# Three-pulse ESEEM and its blind spots for a $^{13}$C neighbour of the NV centre

Dear colleague,

The three-pulse echo of an electron spin coupled to one nuclear spin is modulated, as a function of the storage time $T$, at two nuclear frequencies $\omega_\alpha$ and $\omega_\beta$. The amplitude of each line is set by the *other* frequency through the fixed delay $\tau$, and this produces the blind spots. Here is the derivation for an NV centre with one $^{13}$C neighbour.

## 1. Premises and conventions

Energies are divided by $\hbar$, so that Hamiltonians are angular frequencies. The model has these premises.

1. The centre is an electron spin $S=1$ with its symmetry axis along $z$, and the static field $B_0$ points along $+z$. One nucleus with $I=1/2$ is coupled to it.
2. Hyperfine terms containing $S_x$ or $S_y$ are dropped. With the $x$ axis chosen so that no $I_y$ term occurs,
$$H = D S_z^2+\omega_e S_z+\omega_I I_z+S_z\,(A I_z+B I_x),\qquad \omega_I=-\gamma_n B_0 .$$
3. The microwave pulses act on the pair $m=0$ (called $\alpha$) and $m=-1$ (called $\beta$), and leave $m=+1$ alone. They are ideal $\pi/2$ pulses, during which $H$ is neglected.
4. Initially the populations of $\alpha$ and $\beta$ differ, there is no electron coherence, and the nucleus is unpolarised in both levels.
5. There is no relaxation. The detuning $\Omega$ of the electron transition has a normalised distribution for which the average of $e^{-2i\Omega\tau}$ vanishes at each $\tau$ used.
6. The sequence is $\pi/2$ – $\tau$ – $\pi/2$ – $T$ – $\pi/2$ – $\tau$ – echo. It is run twice, first with all pulses along $x$, then with the first two along $-x$ and the third along $x$. The two signals are averaged.

## 2. Two nuclear Hamiltonians

Since $S_z$ commutes with $H$, the nucleus sees a fixed Hamiltonian for each $m$:
$$H_m=\mathbf h_m\cdot\mathbf I,\qquad \mathbf h_m=(mB,\;0,\;\omega_I+mA).$$
Its eigenvalues are $\pm|\mathbf h_m|/2$, so the nuclear transition frequency is $\omega_m=|\mathbf h_m|$. For our pair,
$$\omega_\alpha=|\omega_I|,\qquad \omega_\beta=\sqrt{(\omega_I-A)^2+B^2}.$$
Both are taken to be nonzero. The two quantisation axes $\mathbf n_\alpha=\mathbf h_\alpha/\omega_\alpha$ and $\mathbf n_\beta=\mathbf h_\beta/\omega_\beta$ enclose an angle $\eta$. I define the modulation depth parameter as $k=\sin^2\eta$. For two levels $m$ and $m'$, the cross product of $\mathbf h_m$ and $\mathbf h_{m'}$ has the single component
$$(\omega_I+mA)\,m'B-mB\,(\omega_I+m'A)=(m'-m)\,B\,\omega_I ,$$
and therefore
$$k=\left[\frac{(m'-m)\,B\,\omega_I}{\omega_m\,\omega_{m'}}\right]^2 .$$
With $m=0$ and $m'=-1$ we have $\omega_m=|\omega_I|$, which leaves
$$k=\frac{B^2}{\omega_\beta^2}.$$
If $B=0$, the axes are collinear and $k=0$.

## 3. Following the density operator through the pulses

Within the pair I use Pauli matrices $\sigma_i$, with $\alpha$ as the first basis state. The initial density operator is a combination of the pair's identity and $\sigma_z\otimes 1$. The identity part is unchanged by pulses and free evolution, so it gives no echo. I follow $\delta=\sigma_z\otimes1$, where the second factor acts on the nucleus.

In the rotating frame the electron energies are $\pm\Omega/2$. Free evolution is block diagonal,
$$U(t)=\begin{pmatrix}e^{-i\Omega t/2}a_t&0\\0&e^{i\Omega t/2}b_t\end{pmatrix},\qquad a_t=e^{-iH_\alpha t},\quad b_t=e^{-iH_\beta t},$$
and a pulse along $x$ is
$$P=e^{-i\pi\sigma_x/4}=\frac1{\sqrt2}\begin{pmatrix}1&-i\\-i&1\end{pmatrix}.$$

**First pulse and first delay.** The pulse turns $\sigma_z$ into $-\sigma_y$. After the delay $\tau$,
$$\delta=\begin{pmatrix}0&iX\\-iX^\dagger&0\end{pmatrix},\qquad X=e^{-i\Omega\tau}\,a_\tau b_\tau^\dagger .$$

**Second pulse.** Multiplying by $P$ from the left and $P^\dagger$ from the right gives
$$P\delta P^\dagger=\frac12\begin{pmatrix}-(X+X^\dagger)&i(X-X^\dagger)\\ i(X-X^\dagger)&X+X^\dagger\end{pmatrix}.$$
The diagonal blocks are electron populations that carry a nuclear operator. The off-diagonal blocks are electron coherences.

**The phase cycle.** A pulse along $-x$ is $P^\dagger=\sigma_zP\sigma_z$. Both the initial $\delta$ and $U$ commute with $\sigma_z$. Reversing the first two pulses therefore conjugates the state after the second pulse with $\sigma_z$, which reverses the sign of the off-diagonal blocks and keeps the diagonal ones. The rest of the sequence is the same linear map in both runs, so the average contains the diagonal blocks alone. With $C=(X+X^\dagger)/2$, the part that matters is $\mathrm{diag}(-C,\,C)$.

**Storage time.** During $T$ the electron phases cancel within each diagonal block, and
$$\delta=\begin{pmatrix}-a_TCa_T^\dagger&0\\0&b_TCb_T^\dagger\end{pmatrix}.$$

**Third pulse and second delay.** For a block-diagonal operator $\mathrm{diag}(p,q)$, the upper right block of $P\,\mathrm{diag}(p,q)\,P^\dagger$ is $i(p-q)/2$. At the time of the echo the $\alpha\beta$ block is therefore
$$\delta_{\alpha\beta}=-\frac i2\,e^{-i\Omega\tau}\,a_\tau\left(a_TCa_T^\dagger+b_TCb_T^\dagger\right)b_\tau^\dagger .$$

**Average over detunings.** The operator $C$ has two terms. The term with $X$ brings a second factor $e^{-i\Omega\tau}$, and the resulting $e^{-2i\Omega\tau}$ averages to zero by premise 5. The term with $X^\dagger=e^{i\Omega\tau}b_\tau a_\tau^\dagger$ cancels the phase and forms the echo. What remains is
$$\overline{\delta_{\alpha\beta}}=-\frac i4\,a_\tau\left(a_Tb_\tau a_\tau^\dagger a_T^\dagger+b_Tb_\tau a_\tau^\dagger b_T^\dagger\right)b_\tau^\dagger .$$

The signal is the nuclear trace of this block. If all nuclear propagators were the identity, the trace would be $-i$. Let $V$ be the signal divided by that value. Propagators of the same level combine, $a_\tau a_T=a_{T+\tau}$ and $b_Tb_\tau=b_{T+\tau}$, so that
$$V=\tfrac12\,(V_\alpha+V_\beta),$$
$$V_\alpha=\tfrac12\mathrm{Tr}\left[a_{T+\tau}\,b_\tau\,a_{T+\tau}^\dagger\,b_\tau^\dagger\right],\qquad
V_\beta=\tfrac12\mathrm{Tr}\left[a_\tau\,b_{T+\tau}\,a_\tau^\dagger\,b_{T+\tau}^\dagger\right].$$
In $V_\alpha$ the nucleus has spent the storage time in level $\alpha$; in $V_\beta$, in level $\beta$.

## 4. The trace as a problem of rotations

Both traces have the form $\frac12\mathrm{Tr}[a\,b\,a^\dagger b^\dagger]$, where $a$ rotates by an angle $\varphi$ about $\mathbf n_\alpha$ and $b$ by an angle $\chi$ about $\mathbf n_\beta$. Let $\mathbf s$ denote the Pauli matrices of the nucleus. Then
$$b=\cos\frac\chi2-i\sin\frac\chi2\;\mathbf n_\beta\cdot\mathbf s .$$
The product $a\,b\,a^\dagger$ is again a rotation by $\chi$, about the rotated axis $\mathbf n'$ obtained by turning $\mathbf n_\beta$ through $\varphi$ about $\mathbf n_\alpha$. Since the Pauli matrices are traceless and $\frac12\mathrm{Tr}[(\mathbf n'\cdot\mathbf s)(\mathbf n_\beta\cdot\mathbf s)]=\mathbf n'\cdot\mathbf n_\beta$,
$$\tfrac12\mathrm{Tr}[a\,b\,a^\dagger b^\dagger]=\cos^2\frac\chi2+\sin^2\frac\chi2\;\mathbf n'\cdot\mathbf n_\beta
=1-\sin^2\frac\chi2\,(1-\mathbf n'\cdot\mathbf n_\beta).$$

Split $\mathbf n_\beta$ into a part along $\mathbf n_\alpha$, of length $|\cos\eta|$, and a perpendicular part of length $\sin\eta$. The rotation leaves the first part alone and turns the second through $\varphi$. Hence
$$\mathbf n'\cdot\mathbf n_\beta=\cos^2\eta+\sin^2\eta\cos\varphi,\qquad 1-\mathbf n'\cdot\mathbf n_\beta=k\,(1-\cos\varphi).$$
With $\sin^2(\chi/2)=(1-\cos\chi)/2$ this becomes
$$\tfrac12\mathrm{Tr}[a\,b\,a^\dagger b^\dagger]=1-\frac k2\,(1-\cos\varphi)(1-\cos\chi).$$

For $V_\alpha$ the angles are $\varphi=\omega_\alpha(T+\tau)$ and $\chi=\omega_\beta\tau$. For $V_\beta$ they are $\varphi=\omega_\alpha\tau$ and $\chi=\omega_\beta(T+\tau)$. Taking half the sum gives the result:
$$\boxed{\begin{aligned}V(\tau,T)=1-\frac k4\Big\{&[1-\cos\omega_\beta\tau]\,[1-\cos\omega_\alpha(T+\tau)]\\&+[1-\cos\omega_\alpha\tau]\,[1-\cos\omega_\beta(T+\tau)]\Big\}\end{aligned}}$$

## 5. The spectrum in $T$ and its blind spots

Keep $\tau$ fixed and vary $T$. Multiplying out the brackets,
$$V=V_0+c_\alpha\cos\omega_\alpha(T+\tau)+c_\beta\cos\omega_\beta(T+\tau),$$
$$c_\alpha=\frac k4\,(1-\cos\omega_\beta\tau),\qquad c_\beta=\frac k4\,(1-\cos\omega_\alpha\tau),\qquad V_0=1-c_\alpha-c_\beta .$$

The modulation in $T$ thus contains the two basic frequencies and no term at $\omega_\alpha+\omega_\beta$ or $|\omega_\alpha-\omega_\beta|$. Scanning $\tau$ at fixed $T$ is different, because the boxed formula then contains products such as
$$\cos\omega_\beta\tau\,\cos\omega_\alpha(T+\tau)=\tfrac12\cos[(\omega_\alpha+\omega_\beta)\tau+\omega_\alpha T]+\tfrac12\cos[(\omega_\alpha-\omega_\beta)\tau+\omega_\alpha T],$$
which do bring in sums and differences.

For $k\neq0$ and $\omega_\alpha\neq\omega_\beta$, the amplitudes vanish under these conditions, with $n$ a positive integer:

- the line at $\omega_\alpha$ is absent when $\omega_\beta\tau=2\pi n$;
- the line at $\omega_\beta$ is absent when $\omega_\alpha\tau=2\pi n$.

The density operator shows why the frequencies are crossed. When $\omega_\beta\tau=2\pi n$, the nucleus in level $\beta$ has made $n$ full turns and $b_\tau=(-1)^n$. Then $X$ is a number times $a_\tau$, and $C$ commutes with $a_T$. The nuclear operator stored in level $\alpha$ stays constant during $T$, so it cannot produce a line at $\omega_\alpha$.

The amplitude $c_\alpha$ reaches its largest value, $k/2$, when $\omega_\beta\tau$ is an odd multiple of $\pi$. A delay for which neither $\omega_\alpha\tau$ nor $\omega_\beta\tau$ is a multiple of $2\pi$ shows both lines. A delay for which both are multiples of $2\pi$ shows neither.

## 6. A numerical illustration

Take a model $^{13}$C neighbour with assumed parameters $|\omega_I|/2\pi=$ 0.5 MHz with $\omega_I<0$, $A/2\pi=$ 0.4 MHz and $B/2\pi=$ 0.6 MHz. The numbers below belong to this model.

The frequencies of Section 2 are $\omega_\alpha/2\pi=$ 0.500 MHz and $\omega_\beta/2\pi=$ 1.08 MHz, and the depth parameter is $k=$ 0.308. Three choices of $\tau$ give these line amplitudes:

| Choice of $\tau$ | $\tau$ (ns) | $c_\alpha$ | $c_\beta$ |
|---|---|---|---|
| $\pi/\omega_\beta$ | 462 | 0.154 | 0.0678 |
| $2\pi/\omega_\beta$ | 925 | 0 | 0.152 |
| $2\pi/\omega_\alpha$ | 2000 | 0.0371 | 0 |

In the first row both lines are present, and $c_\alpha$ has its largest value $k/2$. In the second row $\tau$ has been doubled: the $\omega_\alpha$ line has gone, while the $\omega_\beta$ line is stronger than before. In the third row the roles are exchanged, and the $\omega_\beta$ line is missing.

Which delays $\tau$ hide one of the lines, and which show both? The plot gives $c_\alpha$ and $c_\beta$ as functions of $\tau$, with $|\omega_I|/2\pi=$ 0.5 MHz, $A/2\pi=$ 0.4 MHz and $B/2\pi=$ 0.6 MHz held fixed. After $\tau=0$, $c_\alpha$ first returns to zero at 925 ns, where $c_\beta$ is close to its maximum, whereas $c_\beta$ returns to zero only at 2000 ns; between the zeros both lines are present.

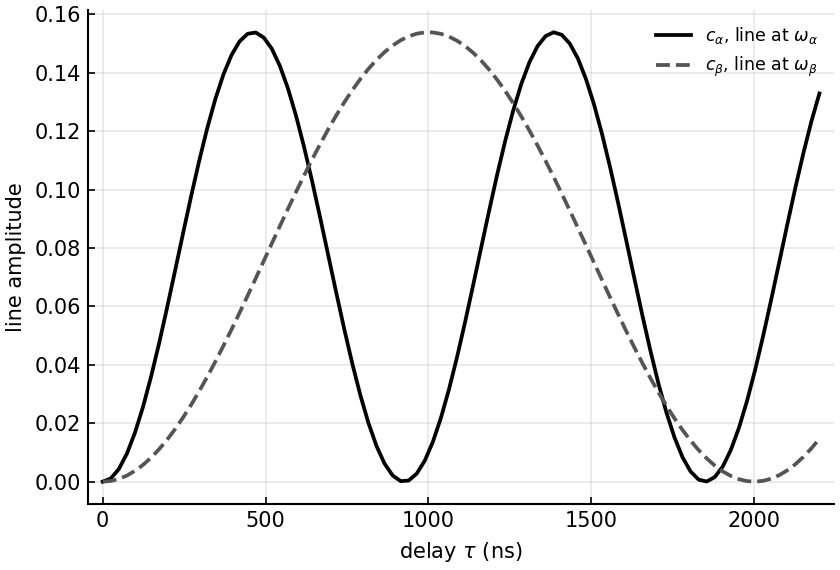

For a single point of the time trace, take $\tau=$ 400 ns and $T=$ 1000 ns. The boxed formula gives $V=$ 0.701. In this model, a spectrum recorded at $\tau=$ 925 ns alone would hide the $\omega_\alpha$ line although the nucleus is coupled; a second record at $\tau=$ 462 ns reveals it.